Appendix: Optimal depth and length of a piezoresistive gauge limited by flicker noise

1. Model and result

A polysilicon cantilever has length L, width w and thickness t. It is clamped at x = 0 and carries a transverse force F at its tip, x = L. The coordinate z is measured from the midplane towards the surface that holds the gauge, and F points so that this surface is in tension. The gauge fills the full width, the length 0 ≤ x ≤ l and the depth t/2 − d ≤ z ≤ t/2. Its doping is uniform, with carrier density n and unstrained resistivity ρ. The rest of the beam does not conduct. Current flows along x between contacts at the two ends of the gauge, and the contacts and the return lead add neither resistance nor noise nor stiffness.

A longitudinal stress σ changes the longitudinal resistivity by δρ/ρ = π_l σ, where π_l is the longitudinal piezoresistive coefficient. Changes of the gauge's dimensions are left out of the resistance. Flicker noise is the sole noise source, described by the Hooge parameter α_H and by one-sided spectral densities in the frequency f. The readout covers the band from f₁ to f₂, and Λ = ln(f₂/f₁).

The force resolution F_min is the force whose relative resistance change equals the rms relative resistance noise in the band. A smaller F_min is better. Since signal and noise voltages are both proportional to the bias, the bias cancels.

Result: with L, w, t, n, π_l, α_H and the band fixed, F_min is smallest at

d = t/3 and l = 2L/3,

where it equals

F_opt = [9wt²/(8|π_l|L)] √[α_H Λ/(2nwLt)].

2. First derivation: moment balance, lumped noise and differentiation

Stress. Balance of moments on the part of the beam beyond x gives the bending moment F(L − x). With the second moment of area wt³/12, the bending stress is

σ(x,z) = 12F(L − x)z/(wt³).

Resistance change. Take each cross-section of the gauge as an equipotential. The layers at different z then conduct in parallel, and successive slices dx are in series. To first order in stress the local conductivity is (1 − π_l σ)/ρ, so the resistance of a slice is

dR = ρ dx/{w ∫ (1 − π_l σ) dz} = [ρ dx/(wd)] [1 + π_l σ̄(x)],

where the integral runs over the gauge depth and σ̄(x) is the depth average of the stress. Summing the slices and dividing by the unstrained resistance R = ρl/(wd) gives

ΔR/R = π_l ⟨σ⟩,

with ⟨σ⟩ the average over the gauge volume. The average of z over the depth is (t − d)/2, and the average of L − x over the length is L − l/2. Hence

ΔR/R = 6π_l F(L − l/2)(t − d)/(wt³).   (1)

Noise. Hooge's law for the whole resistor reads S_R/R² = α_H/(Nf), with N = nwld carriers. Integration over the band gives the relative variance

⟨(δR/R)²⟩ = α_H Λ/(nwld).   (2)

Force resolution. Setting the magnitude of (1) equal to the square root of (2), and writing u = d/t and v = l/L, gives

F_min = C/[√u (1 − u) √v (1 − v/2)],   (3)

C = [wt²/(6|π_l|L)] √[α_H Λ/(nwLt)].

Here 0 < u < 1 and 0 < v ≤ 1. The factors in u and v are separate, so each can be maximised by itself.

Optimum. The logarithmic derivatives of the two factors are

d ln[√u (1 − u)]/du = 1/(2u) − 1/(1 − u) = (1 − 3u)/[2u(1 − u)],

d ln[√v (1 − v/2)]/dv = 1/(2v) − 1/(2 − v) = (2 − 3v)/[2v(2 − v)].

The first is positive for u < 1/3 and negative for u > 1/3. The second is positive for v < 2/3 and negative for v > 2/3. Each factor therefore has a single maximum on its interval, at u = 1/3 and v = 2/3. There the denominator of (3) is

(1/√3)(2/3) · √(2/3)(2/3) = 4√2/27,

and F_min = 27C/(4√2), which is the stated F_opt.

Beyond its peak the length curve falls only slightly, to 0.919 at l = L, whereas the depth curve drops to zero at d = t. The curves show F_opt/F_min from (3), one against d/t with l = 2L/3 and the other against l/L with d = t/3, for fixed beam dimensions, material parameters and band.

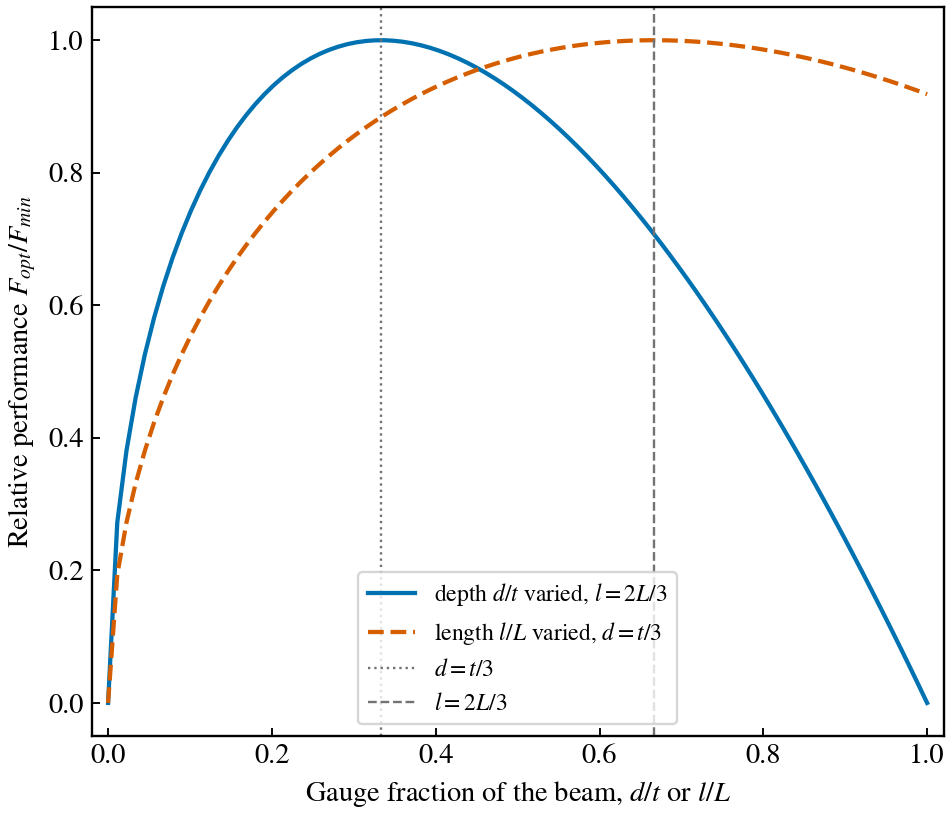

3. Second derivation: energy principles, local noise and an inequality

Resistance as a minimum of dissipation. Let a fixed current i₀ pass through the gauge. Thomson's theorem for steady ohmic conduction states that, among all divergence-free current densities J that carry i₀ between the equipotential contacts and do not cross the side walls, the actual one minimises the dissipated power, and that the minimum equals i₀²R. A small change of resistivity also changes J, but at a minimum this redistribution contributes nothing to first order. What remains is the explicit change of resistivity, evaluated with the unperturbed uniform density J = i₀/(wd):

i₀² δR = ∫ δρ J² dV.

Dividing by i₀²R, with R = ρl/(wd) and the gauge volume V = wld, gives

δR/R = (1/V) ∫ (δρ/ρ) dV.   (4)

Equation (4) serves for the signal and for the noise.

Signal. Let y(x) be the deflection in the direction of F, E the uniform Young's modulus and B = Ewt³/12 the bending stiffness. Equilibrium makes the potential energy

(B/2) ∫₀ᴸ (y″)² dx − F y(L)

stationary. For every admissible variation η with η(0) = η′(0) = 0 this means

B ∫₀ᴸ y″ η″ dx = F η(L).   (5)

Choose η = x²/2 for x ≤ l and η = lx − l²/2 for x ≥ l. This function and its slope are continuous, and η″ is 1 over the gauge and 0 beyond it. Since y′(0) = 0, equation (5) becomes

B y′(l) = F(lL − l²/2).

The slope at the end of the gauge thus follows without solving for the deflection. A fibre at height z has strain z y″, so its elongation between x = 0 and x = l is z y′(l). Integration over the gauge cross-section uses

w ∫ z dz = (w/2)[t²/4 − (t/2 − d)²] = wd(t − d)/2.

With δρ/ρ = π_l E z y″, equation (4) gives

ΔR/R = [π_l E/(wld)] · [wd(t − d)/2] · F l(L − l/2)/B
= 6π_l F(L − l/2)(t − d)/(wt³).

Noise. Let the relative resistivity fluctuations at different points be uncorrelated, with cross-spectral density

S(r,r′) = [α_H/(nf)] δ³(r − r′).

Applying (4) twice gives the spectral density of δR/R:

(1/V²) ∫∫ S(r,r′) dV dV′ = α_H/(nfV).

Its integral over the band is α_H Λ/(nV).

Optimum. Squaring the ratio of signal to noise and setting it to 1 at F = F_min gives, with the same C, u and v as before,

C²/F_min² = [u(1 − u)²] [v(1 − v/2)²].   (6)

The inequality between arithmetic and geometric means bounds both brackets. The three non-negative numbers 2u, 1 − u and 1 − u have the sum 2, so their product is at most (2/3)³ = 8/27. Hence

u(1 − u)² ≤ 4/27,

with equality if and only if 2u = 1 − u, that is, u = 1/3. The numbers v, 1 − v/2 and 1 − v/2 also have the sum 2, so

v(1 − v/2)² ≤ 8/27,

with equality if and only if v = 1 − v/2, that is, v = 2/3. Both equalities can hold together. They give the global minimum of F_min at d = t/3 and l = 2L/3, with

F_min² = C² (27/4)(27/8),

whose square root is again 27C/(4√2).

4. Values for a model cantilever

Take L = 150 µm, w = 20 µm and t = 0.9 µm, with a band from 1 Hz to 1000 Hz. The assumed material parameters are n = 10¹⁹ cm⁻³, |π_l| = 2 × 10⁻¹⁰ Pa⁻¹ and α_H = 10⁻³. The optimal gauge is 0.300 µm deep and 100 µm long, and the model's force resolution is 2.17 × 10⁻¹⁰ N. A gauge that reaches the midplane and runs the full length, d = t/2 and l = L, has an F_min larger by the factor 1.19. By (3), this factor does not depend on the assumed material parameters.

5. What each route assumes

Both routes assume small deflections, linear elasticity with a uniform modulus, and plane cross-sections that remain normal to the bent axis. They share the gauge geometry of section 1, a piezoresistive response linear in stress, and values of n, π_l and α_H that do not change with d or l. Both count flicker noise alone and hold the beam dimensions and the band fixed.

The first route further assumes that each gauge cross-section is an equipotential under strain. It takes Hooge's law for the resistor as a whole, with the total carrier number in the denominator, and makes no statement about spatial correlations.

The second route assumes equipotential end contacts and steady ohmic conduction at each instant of the fluctuations. It does not require equipotential cross-sections under strain, because Thomson's theorem removes the first-order effect of current redistribution. It takes Hooge noise as a local property without spatial correlation and derives the lumped law from it.